When electrons are spread over partly filled levels, a program that minimizes the free energy directly may end with orbitals that are mixtures of the true Kohn–Sham orbitals. Two matrices then describe the result: the projected Hamiltonian $h$, with elements $h_{ij}=\langle\phi_i|H|\phi_j\rangle$ between the orbitals $\phi_i$, and the occupation matrix $f$, whose eigenvalues $p_i$ are the occupations per spin. At the minimum $h$ and $f$ share their eigenvectors, and one last diagonalization recovers the separate levels. The program also holds a third matrix, $\Lambda=hf$, the Lagrange multipliers that kept the orbitals orthonormal. It has those same eigenvectors too, so could it be diagonalized instead? The answer depends on a setting without physical content: the zero of the potential.

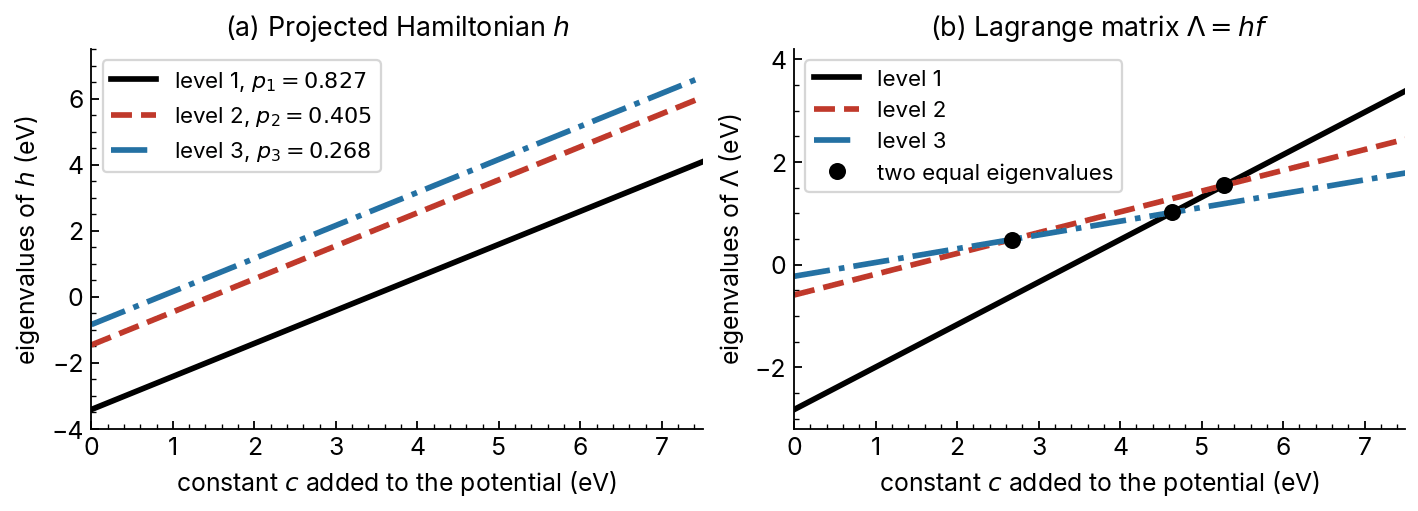

The lines belong to a self-consistent calculation for a one-dimensional model cell with three electrons, three bands and a Fermi–Dirac smearing energy of 1 eV. Adding a constant $c$ to the potential raises every level energy $\varepsilon_i$ by $c$. The chemical potential rises equally, so the occupations stay as they were. In panel (a) the three lines therefore climb in parallel, with slope 1.

In panel (b) each eigenvalue is a product,

$$\lambda_i=p_i(\varepsilon_i+c),$$

and the slope of each line is its occupation. Check this on the solid black line: it rises from about $-2.8$ to $3.4$ eV while $c$ grows by 7.5 eV, which gives $6.2/7.5\approx0.83$, the $p_1$ in the legend of panel (a). Its zero, on the other hand, lies at the same $c$ in both panels, because $\lambda_i$ vanishes only where $\varepsilon_i+c$ does. A line in panel (b) thus holds both properties of its level: the occupation in its slope, the energy in its zero.

Lines of different slope must cross, and the black dots mark where they do. Go to the leftmost dot. There $\Lambda$ has two equal eigenvalues, and any mixture of the two eigenvectors is again an eigenvector. The diagonalization has no means of choosing between them. Suppose it returns the two orbitals mixed at 45°. $\Lambda$ is perfectly diagonal, yet each orbital now has the average occupation, $(0.405+0.268)/2\approx0.34$, and the average energy. A program that read its levels from the diagonal of $h$ would report a degenerate pair. Now look straight up from the same $c$ in panel (a): the dashed and dash-dotted lines are still about 0.6 eV apart. The missing splitting has gone into an off-diagonal element of $h$, half as large as the gap, or about 0.3 eV.

Close to a dot the eigenvectors are defined, but fragile. A small error left by incomplete convergence mixes two states roughly in the ratio of the error to the distance between their eigenvalues, so the convergence needed becomes stricter as two lines approach.

Far from the dots the eigenvectors are safe again, but their order may not be. Compare the sequence of colours from bottom to top at the left and right edges of panel (b). After three crossings it is completely reversed. For large $c$ the term $p_ic$ dominates, so $\Lambda$ sorts the levels by occupation, and in Fermi–Dirac smearing the lowest level is the fullest. A program that numbers its bands by increasing eigenvalue of $\Lambda$ would there call the lowest level the highest.

The reliable last step is to diagonalize $h$, rotate the orbitals with its eigenvectors, and read the occupations from the diagonal of the rotated $f$. The constant $c$ cannot change the gaps between the eigenvalues of $h$. Should two of them happen to coincide, Fermi–Dirac smearing gives both levels the same occupation, and mixing them alters neither matrix.